# The charged disc and spreading resistance in oblate spheroidal coordinates

A homogeneous, isotropic conductor of resistivity $\rho$ fills the half-space $z>0$. A circular contact of radius $a$ lies in the plane $z=0$, centred on the axis of the cylindrical coordinates $(r,\psi,z)$. The rest of that plane is insulating. We use SI units and count the current $I$ as positive when it flows from the disc into the conductor.

The disc is held at a potential $V>0$ relative to infinity. In a steady state, Ohm's law $\mathbf j=-\nabla\phi/\rho$ and charge conservation $\nabla\cdot\mathbf j=0$ give

$$\nabla^2\phi=0\quad(z>0),\qquad \phi=V\quad(z=0,\ r<a),\qquad \partial_z\phi=0\quad(z=0,\ r>a). \tag{1}$$

Let $s$ be the distance from the centre of the disc and $d$ the distance from its rim. Call a function *admissible* if it meets three conditions:

- It is smooth for $z>0$ and continuous up to the plane.
- It falls off at least as fast as $1/s$, and its gradient at least as fast as $1/s^2$.
- Its gradient is bounded by a constant times $d^{-1/2}$.

We seek an admissible solution of (1), and from it the spreading resistance $R=V/I$. At each **Predict**, settle on an answer before reading on.

## Problem 1. Coordinates that fit the boundary

Define oblate spheroidal coordinates by

$$r=a\cosh\eta\,\sin\theta,\qquad z=a\sinh\eta\,\cos\theta,$$

with $\eta\ge0$ and $0\le\theta\le\pi/2$. Locate the disc and the insulating plane, and find the Laplacian of a function that does not depend on $\psi$.

**Solution.** Eliminating $\theta$ gives

$$\frac{r^2}{a^2\cosh^2\eta}+\frac{z^2}{a^2\sinh^2\eta}=1,$$

so the surfaces of constant $\eta$ are halves of oblate spheroids.

> **Predict.** The height $z$ vanishes in two ways. Which of them describes the disc?

For $\eta=0$ we have $r=a\sin\theta\le a$, which is the disc. For $\theta=\pi/2$ we have $r=a\cosh\eta\ge a$, which is the insulating plane. Each boundary condition of (1) now occupies a coordinate surface of its own.

The tangent vectors in the $(r,z)$ plane are $a(\sinh\eta\sin\theta,\ \cosh\eta\cos\theta)$ along $\eta$ and $a(\cosh\eta\cos\theta,\ -\sinh\eta\sin\theta)$ along $\theta$. Their scalar product is zero and their lengths are equal. The coordinates are therefore orthogonal, with scale factors

$$h_\eta=h_\theta=h=a\sqrt{\sinh^2\eta+\cos^2\theta},\qquad h_\psi=a\cosh\eta\,\sin\theta.$$

The volume element is $d\tau=h^2h_\psi\,d\eta\,d\theta\,d\psi$. In the Laplacian for orthogonal coordinates, the factors $h_\theta h_\psi/h_\eta$ and $h_\eta h_\psi/h_\theta$ both reduce to $h_\psi$, which leaves

$$\nabla^2\phi=\frac1{h^2}\left[\frac{\partial_\eta(\cosh\eta\,\partial_\eta\phi)}{\cosh\eta}+\frac{\partial_\theta(\sin\theta\,\partial_\theta\phi)}{\sin\theta}\right]. \tag{2}$$

## Problem 2. The potential

Solve (1), find the far field, and check that the solution is admissible.

**Solution.** The conditions read $\phi=V$ at $\eta=0$, $\partial_\theta\phi=0$ at $\theta=\pi/2$, and $\phi\to0$ as $\eta\to\infty$.

> **Predict.** Does any of these conditions force $\phi$ to depend on $\theta$?

None does, so try $\phi=f(\eta)$, which satisfies the insulating condition by itself. By (2), $\cosh\eta\,f'$ is a constant, say $-A$. The derivative of $\arctan(\sinh\eta)$ is $1/\cosh\eta$, so $f=V-A\arctan(\sinh\eta)$. Decay at infinity requires $A=(2/\pi)V$. With the arccotangent taken between $0$ and $\pi/2$,

$$\boxed{\phi=\frac{2V}{\pi}\operatorname{arccot}(\sinh\eta)},\qquad \frac{d\phi}{d\eta}=-\frac{2V}{\pi\cosh\eta}. \tag{3}$$

The equipotentials are the spheroids of Problem 1. On the axis $\sinh\eta=z/a$, so $\phi=(2/\pi)V\arctan(a/z)$, and half of the voltage has dropped at the depth $z=a$.

Since $s^2=a^2(\sinh^2\eta+\sin^2\theta)$, the ratio of $a\sinh\eta$ to $s$ tends to 1 far from the disc, and

$$\phi\simeq\frac{2Va}{\pi s}\qquad(s\to\infty). \tag{4}$$

The gradient has magnitude $(2/\pi)V/(h\cosh\eta)$, which falls as $1/s^2$. Substituting the coordinates into $(r\mp a)^2+z^2$ gives the distances to the nearest and farthest points of the rim:

$$d=a(\cosh\eta-\sin\theta),\qquad d'=a(\cosh\eta+\sin\theta).$$

Thus $h^2=dd'\ge ad$, and the gradient is bounded by $(2/\pi)V/\sqrt{ad}$. The solution is admissible. Because $d+d'=2a\cosh\eta$, it can also be written $\phi=(2/\pi)V\arcsin[2a/(d+d')]$.

## Problem 3. An energy identity and uniqueness

For admissible functions $u$ and $w$ define

$$B(u,w)=\frac1\rho\int_{z>0}\nabla u\cdot\nabla w\,d\tau,\qquad P[u]=B(u,u),$$

so that $P[u]$ is the Joule power of the potential $u$. Let $u$ be harmonic, with $\partial_zu=0$ on the insulating plane. Reduce $B$ to an integral over the disc, and show that (3) is the unique admissible solution of (1).

**Solution.** Apply Green's first identity to the half-space, cut off by a large hemisphere of radius $s$ and with a thin tube of radius $d$ removed around the rim. The volume term containing $\nabla^2u$ vanishes. What remains is the surface integral of $w$ times the outward derivative of $u$.

> **Predict.** The gradient may diverge at the rim. Does the tube contribute as it shrinks?

Its area is proportional to $d$ and the integrand is at most of order $d^{-1/2}$, so its contribution vanishes at least as fast as $d^{1/2}$. The hemisphere contributes at most a term of order $s^2\cdot s^{-1}\cdot s^{-2}$, which also vanishes. The insulating plane contributes nothing. On the disc the outward normal is along $-z$, so with $j_u=-\partial_zu/\rho$,

$$B(u,w)=\int_{\rm disc}w\,j_u\,dA. \tag{5}$$

Let $w$ be the difference of two admissible solutions of (1). It is harmonic and zero on the disc, so (5) gives $P[w]=0$. Hence $w$ is constant, and its decay makes it zero. The same argument proves uniqueness when the current density on the disc is prescribed instead of the potential, because then $j_w=0$.

## Problem 4. Current density and resistance

Find the current density on the disc, the total current and $R$. Check $R$ against the dissipated power.

**Solution.** On the disc, increasing $\eta$ points along $+z$, and $h=a\cos\theta=\sqrt{a^2-r^2}$. Equation (3) gives

$$j(r)=-\frac1{\rho h}\frac{d\phi}{d\eta}\bigg|_{\eta=0}=\frac{2V}{\pi\rho\sqrt{a^2-r^2}}.$$

> **Predict.** This density diverges at the rim. Is the total current finite, and if so, does it grow as $a$ or as $a^2$?

The inverse square root is integrable. The current entering within the radius $r$ is

$$I(r)=\int_0^r j(r')\,2\pi r'\,dr'=\frac{4V}{\rho}\left(a-\sqrt{a^2-r^2}\right).$$

The total is $I=4aV/\rho$, proportional to the radius. Therefore

$$\boxed{R=\frac{\rho}{4a},\qquad j(r)=\frac{I}{2\pi a\sqrt{a^2-r^2}}}. \tag{6}$$

At the centre, $j$ is half of the mean density $I/(\pi a^2)$. Setting $I(r)=I/2$ gives $r=\sqrt3\,a/2$, so the outer quarter of the area carries half of the current.

For any admissible function $u(\eta)$, the factor $1/h^2$ in $|\nabla u|^2$ cancels the $h^2$ in $d\tau$. The angular integrals give $2\pi$, and

$$P[u]=\frac{2\pi a}{\rho}\int_0^\infty\cosh\eta\,\left(\frac{du}{d\eta}\right)^2d\eta. \tag{7}$$

Inserting (3) and using $\int_0^\infty d\eta/\cosh\eta=\pi/2$ yields $P[\phi]=4aV^2/\rho=V^2/R$, in agreement with (6).

## Problem 5. The free charged disc

A conducting disc of radius $a$ and zero thickness is held at the potential $V$ in vacuum. Find its charge distribution and its capacitance relative to infinity.

**Solution.** The potential must now be harmonic on both sides of the plane $z=0$.

> **Predict.** Which condition of (1) lets you continue (3) to $z<0$ without further calculation?

The insulating condition does. Set $\phi(r,-z)=\phi(r,z)$. For $r>a$ the potential is continuous across the plane and its normal derivative is zero on both sides, so by the reflection principle the continued function is harmonic there. It equals $V$ on the disc and decays at infinity.

By Gauss's law, each face carries a surface charge density equal to $\varepsilon_0$ times the normal field:

$$\sigma_{\rm face}(r)=\frac{2\varepsilon_0V}{\pi\sqrt{a^2-r^2}}.$$

The integral of Problem 4 gives $4\varepsilon_0aV$ per face. The two faces together hold $Q=8\varepsilon_0aV$, so

$$\boxed{C=8\varepsilon_0a}. \tag{8}$$

As a check, the Coulomb potential $Q/(4\pi\varepsilon_0s)$ equals $2Va/(\pi s)$, which is the far field (4).

## Problem 6. The Green's function of the half-space

Express the potential through a prescribed current density on the disc. Then verify, without spheroidal coordinates, that the density (6) makes the disc an equipotential.

**Solution.** Inject a current $I$ at one point of an otherwise insulating plane.

> **Predict.** In an unbounded conductor a point source gives $\rho I/(4\pi s)$. What changes in the half-space?

A radial flow does not cross the plane, and it spreads over hemispheres of area $2\pi s^2$. Its density is $I/(2\pi s^2)$ and its potential is $\rho I/(2\pi s)$, twice the value in the unbounded conductor. Superposing such sources gives

$$\phi(\mathbf x)=\frac{\rho}{2\pi}\int_{\rm disc}\frac{j(\mathbf x')}{|\mathbf x-\mathbf x'|}\,dA'. \tag{9}$$

Take $\mathbf x$ on the disc at radius $r<a$. Draw the chord through $\mathbf x$ at an angle $\chi$ to the radial direction, with $0\le\chi<\pi$, and let $t$ be the signed distance from $\mathbf x$ along it. Then $dA'=|t|\,dt\,d\chi$ and $|\mathbf x-\mathbf x'|=|t|$, so the singular kernel cancels:

$$\phi(r,0)=\frac{\rho}{2\pi}\int_0^\pi d\chi\int_{t_-}^{t_+}j\,dt. \tag{10}$$

The source point has $r'^2=r^2+2rt\cos\chi+t^2$. The ends of the chord, where $r'=a$, are therefore

$$t_\pm=-r\cos\chi\pm\sqrt{a^2-r^2\sin^2\chi},$$

and $a^2-r'^2=(t_+-t)(t-t_-)$.

> **Predict.** For the density (6), does a long chord contribute more than a short one?

The substitution $t=\tfrac12(t_++t_-)+\tfrac12(t_+-t_-)\sin\beta$ gives

$$\int_{t_-}^{t_+}\frac{dt}{\sqrt{(t_+-t)(t-t_-)}}=\int_{-\pi/2}^{\pi/2}d\beta=\pi.$$

Every chord contributes the same amount. Hence

$$\phi(r,0)=\frac{\rho}{2\pi}\cdot\frac{I}{2\pi a}\cdot\pi^2=\frac{\rho I}{4a},$$

independent of $r$. This is a second derivation of $R=\rho/(4a)$.

## Problem 7. The uniform-flux disc

Replace the condition $\phi=V$ by a uniform current density $j_0=I/(\pi a^2)$. Find the potential on the disc and the resistance.

**Solution.** The inner integral in (10) is now $j_0$ times the chord length $2\sqrt{a^2-r^2\sin^2\chi}$. Define the complete elliptic integral of the second kind, with parameter $m$, by

$$E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\chi}\,d\chi.$$

The potential on the disc is then

$$\phi_{\rm u}(r,0)=\frac{2\rho I}{\pi^2a}\,E\!\left(\frac{r^2}{a^2}\right). \tag{11}$$

Since $E(0)=\pi/2$ and $E(1)=1$, it falls from $\rho I/(\pi a)$ at the centre to $2\rho I/(\pi^2a)$ at the rim.

To check admissibility, differentiate (9). The $z$ component of the gradient is proportional to the solid angle subtended by the disc and is bounded. The component parallel to the plane reduces, by the divergence theorem, to an integral of the inverse distance around the rim. It grows as $\ln(a/d)$, more slowly than $d^{-1/2}$, so (5) applies.

> **Predict.** The disc no longer has a single potential. Which value should be divided by $I$ if the power is to equal $I^2R_{\rm u}$?

By (5), the power is $j_0\int\phi_{\rm u}\,dA=I\bar\phi_{\rm u}$, where the bar denotes the average over the area of the disc. We therefore define $R_{\rm u}=\bar\phi_{\rm u}/I$.

With $m=r^2/a^2$, the area average is an integral over $m$ from 0 to 1. Integrating over $m$ first gives

$$\int_0^1E(m)\,dm=\frac23\int_0^{\pi/2}\frac{1-\cos^3\chi}{\sin^2\chi}\,d\chi=\frac23\int_0^{\pi/2}\left(\cos\chi+\frac1{1+\cos\chi}\right)d\chi.$$

The last integrand has the antiderivative $\sin\chi+\tan(\chi/2)$, and evaluating it between the limits gives $4/3$ for the average of $E$. Thus

$$\boxed{R_{\rm u}=\frac{8\rho}{3\pi^2a}}. \tag{12}$$

The ratio $R_{\rm u}/R$ is 1.081: the uniform-flux resistance is larger by 8.1 percent.

## Problem 8. Two variational bounds

Show that $R_{\rm u}>R$ follows from a minimum principle. Then find a lower bound on $R$ from a trial potential.

**Solution.** Take any distribution of current over the disc that has the total $I$ and an admissible potential. Write that potential as $\phi+w$, where $\phi$ is the equipotential solution with the same total current. Then $w$ is harmonic, $\int j_w\,dA=0$, and

$$P[\phi+w]=P[\phi]+2B(w,\phi)+P[w].$$

> **Predict.** Which property of $\phi$ removes the cross term?

Its constancy on the disc does: (5) gives $B(w,\phi)=V\int j_w\,dA=0$. Therefore

$$P[\phi+w]=I^2R+P[w]\ge I^2R, \tag{13}$$

with equality precisely when $w=0$. At fixed total current, the equipotential distribution dissipates the least power. The uniform distribution differs from it, so $R_{\rm u}>R$.

For the other bound, fix the voltage. Let $u=\phi+w$ be any admissible function equal to $V$ on the disc, harmonic or not. Now $w$ vanishes on the disc, so (5) gives $B(\phi,w)=0$ and $P[u]\ge V^2/R$.

Choose $u=Ve^{-\eta}$, which is admissible by the estimates of Problem 2. Equation (7) gives

$$P[u]=\frac{2\pi aV^2}{\rho}\int_0^\infty e^{-2\eta}\cosh\eta\,d\eta=\frac{4\pi aV^2}{3\rho}.$$

The two trial functions together yield

$$\frac{3}{4\pi}\le\frac{Ra}{\rho}\le\frac{8}{3\pi^2}.$$

The bounds are 0.239 and 0.270, and they enclose the value $1/4$ of (6).

## Problem 9. A contact on a doped semiconductor

Model a doped semiconductor as a uniform ohmic half-space with an assumed resistivity of 0.01 Ω cm. A circular contact of radius 50 nm, with no interface resistance, carries 0.1 mA. Find the resistance for both boundary conditions. For the equipotential contact, find the voltage, the central current density and the depth on the axis at which nine tenths of the voltage has dropped.

**Solution.** Equations (6) and (12) give $R$ = 500 Ω and $R_{\rm u}$ = 540 Ω for this model. The equipotential contact needs $V=IR$ = 50 mV. Its central current density is $I/(2\pi a^2)$ = 6.37 × 10⁵ A/cm².

> **Predict.** Does the depth depend on the resistivity?

It does not, because $\rho$ is absent from (3). The fraction of the voltage dropped at the depth $z$ on the axis is $(2/\pi)\arctan(z/a)$. It reaches $9/10$ at $z=a\tan(9\pi/20)$, which is 6.31 radii, or 316 nm.

## Problem 10. The diffusion current at a Pt microdisc electrode

A platinum disc of radius 5 µm lies flush in an insulating plane beneath a solution that fills $z>0$. The model solution contains one reducible species, with an assumed bulk concentration $c$ = 1 mol/m³ and an assumed diffusion coefficient $D$ = 1.0 × 10⁻⁹ m²/s. Each molecule takes up an assumed number $n$ = 1 of electrons. The premises are:

- The species moves by Fick diffusion with constant $D$, without migration, convection or reaction in the solution.
- The state is steady, and the product stays dissolved.
- The platinum reduces each arriving molecule at once, so the local concentration $\tilde c$ is zero on the disc.

Find the concentration field and the magnitude $i_{\rm L}$ of this limiting current. Then find the diffusion coefficient of a second solution, with the same $c$ and $n$, for which a hypothetical reading is 1.2 nA.

**Solution.** Fick's law and conservation of the species give $\nabla^2\tilde c=0$. The conditions are $\tilde c=0$ on the disc, $\partial_z\tilde c=0$ on the insulator and $\tilde c\to c$ at infinity.

> **Predict.** Which function built from $\tilde c$ obeys (1), and what takes the place of $1/\rho$?

The deficit $u=c-\tilde c$ is harmonic, equals $c$ on the disc and vanishes at infinity; we take it to be admissible. The molar flux into the electrode is $J=D\,\partial_z\tilde c=-D\,\partial_zu$, which has the form of $j=-\partial_z\phi/\rho$. The two problems correspond term by term:

| Conduction | Diffusion |
|---|---|
| potential $\phi$ | deficit $u$ |
| disc voltage $V$ | bulk concentration $c$ |
| conductivity $1/\rho$ | diffusion coefficient $D$ |
| current density $j$ | molar flux $J$ |
| current $I$ | molar flow $\dot N$ |

Equations (3) and (6) become

$$\tilde c=\frac{2c}{\pi}\arctan(\sinh\eta),\qquad J(r)=\frac{2Dc}{\pi\sqrt{a^2-r^2}},\qquad \dot N=4Dca.$$

Each mole takes up the charge $nF$, where $F$ is the Faraday constant, so

$$\boxed{i_{\rm L}=4nFDca}. \tag{14}$$

For the model solution, $i_{\rm L}$ = 1.93 nA. The mean current density is $4nFDc/(\pi a)$ = 24.6 A/m², so doubling the radius doubles the current and halves its mean density. On the axis the concentration recovers to $c/2$ at a height of one radius and, as in Problem 9, to nine tenths of $c$ at 31.6 µm.

Solving (14) for the diffusion coefficient of the second solution gives $D=i_{\rm L}/(4nFca)$ = 6.22 × 10⁻¹⁰ m²/s.

## Problem 11. The same electrode with a finite reaction rate

Replace the last premise of Problem 10 by an irreversible first-order reaction, $J=k\tilde c$ on the disc, with an assumed rate constant $k$ = 0.1 cm/s. Take the deficit to be admissible. Use the two resistances $R$ and $R_{\rm u}$ to bound the current $i=nF\dot N$.

**Solution.** On the disc, $J=k(c-u)$, or $u+J/k=c$. For any flux distribution $J$, with the deficit $u_J$ that it produces through (9), define

$$G[J]=\int_{\rm disc}J\left(u_J+\frac Jk\right)dA=P[u_J]+\frac1k\int_{\rm disc}J^2\,dA.$$

The second form follows from (5), with $D$ in place of $1/\rho$. For the actual flux the bracket equals $c$, so $G=c\dot N$.

> **Predict.** At fixed $\dot N$, which distribution minimises the first term of $G$, and which the second?

By (13), the first term is least for the equipotential distribution, where it equals $\dot N^2/(4Da)$. By the Cauchy–Schwarz inequality, the second is least for the uniform distribution, where it equals $\dot N^2/(\pi a^2k)$. The sum of these two minima is a lower bound on $G$.

For an upper bound, write the uniform flux with the same total as $J+\delta J$, where $J$ is the actual flux and $\int\delta J\,dA=0$. By the symmetry of $B$, the cross term in $G[J+\delta J]$ is

$$2\int_{\rm disc}\left(u+\frac Jk\right)\delta J\,dA=2c\int_{\rm disc}\delta J\,dA=0.$$

Since $G[\delta J]\ge0$, the actual $G$ cannot exceed that of the uniform flux, whose first term follows from (12). Dividing both bounds by $\dot N^2$ gives

$$\frac1{4Da}+\frac1{\pi a^2k}\le\frac c{\dot N}\le\frac8{3\pi^2Da}+\frac1{\pi a^2k}.$$

In terms of $\lambda=4D/(\pi ka)$ and the limiting current (14),

$$\frac{i_{\rm L}}{R_{\rm u}/R+\lambda}\le i\le\frac{i_{\rm L}}{1+\lambda}. \tag{15}$$

As $\lambda\to\infty$, both bounds approach $i_{\rm L}/\lambda=nFkc\,\pi a^2$, so a slow reaction gives a current proportional to the area of the disc. For every finite $k$, the current lies below $4nFDca$.

The assumed parameters give $\lambda$ = 0.255. The model Pt microdisc then carries a steady current between 1.45 nA and 1.54 nA, against the diffusion limit $4nFDca$ = 1.93 nA.

Compared with the smaller of the reaction limit $i_{\rm L}/\lambda$ and the diffusion limit $i_{\rm L}$, the bounds (15) fall furthest short near $\lambda=1$, where the two limits meet and the current is at most $i_{\rm L}/2$. The plot shows this as a function of $k$ for $a$ = 5 µm and the $c$, $D$ and $n$ of the model solution, which put the crossover at $k$ = 0.0255 cm/s. The bounds merge for a slow reaction and level off at $i_{\rm L}$ and $i_{\rm L}R/R_{\rm u}$ for a fast one, so the upper never exceeds the lower by more than 8.1 percent.

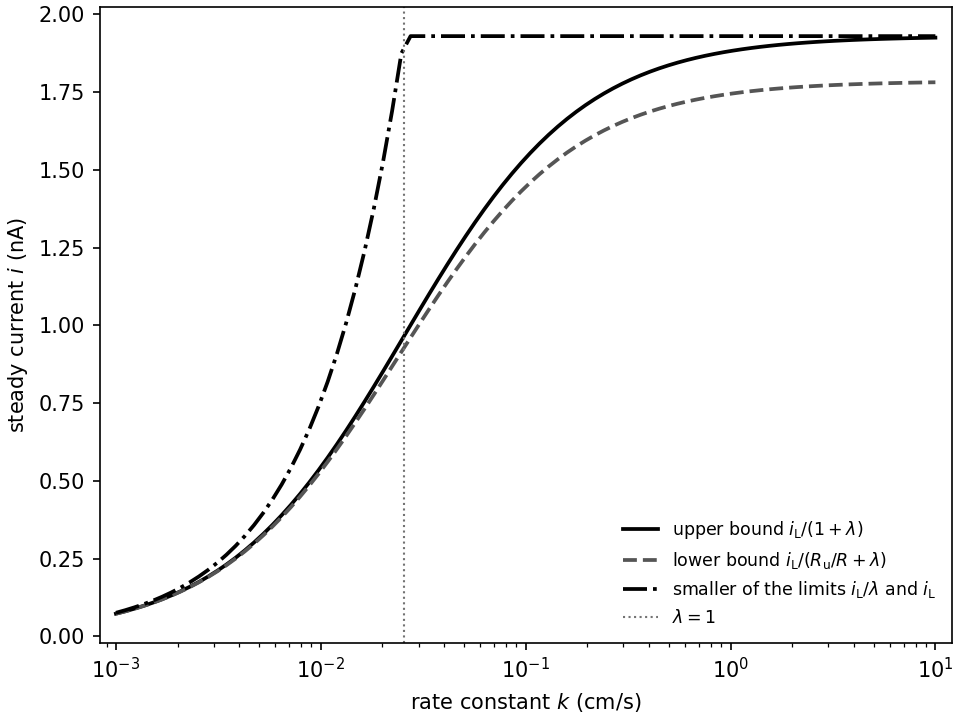

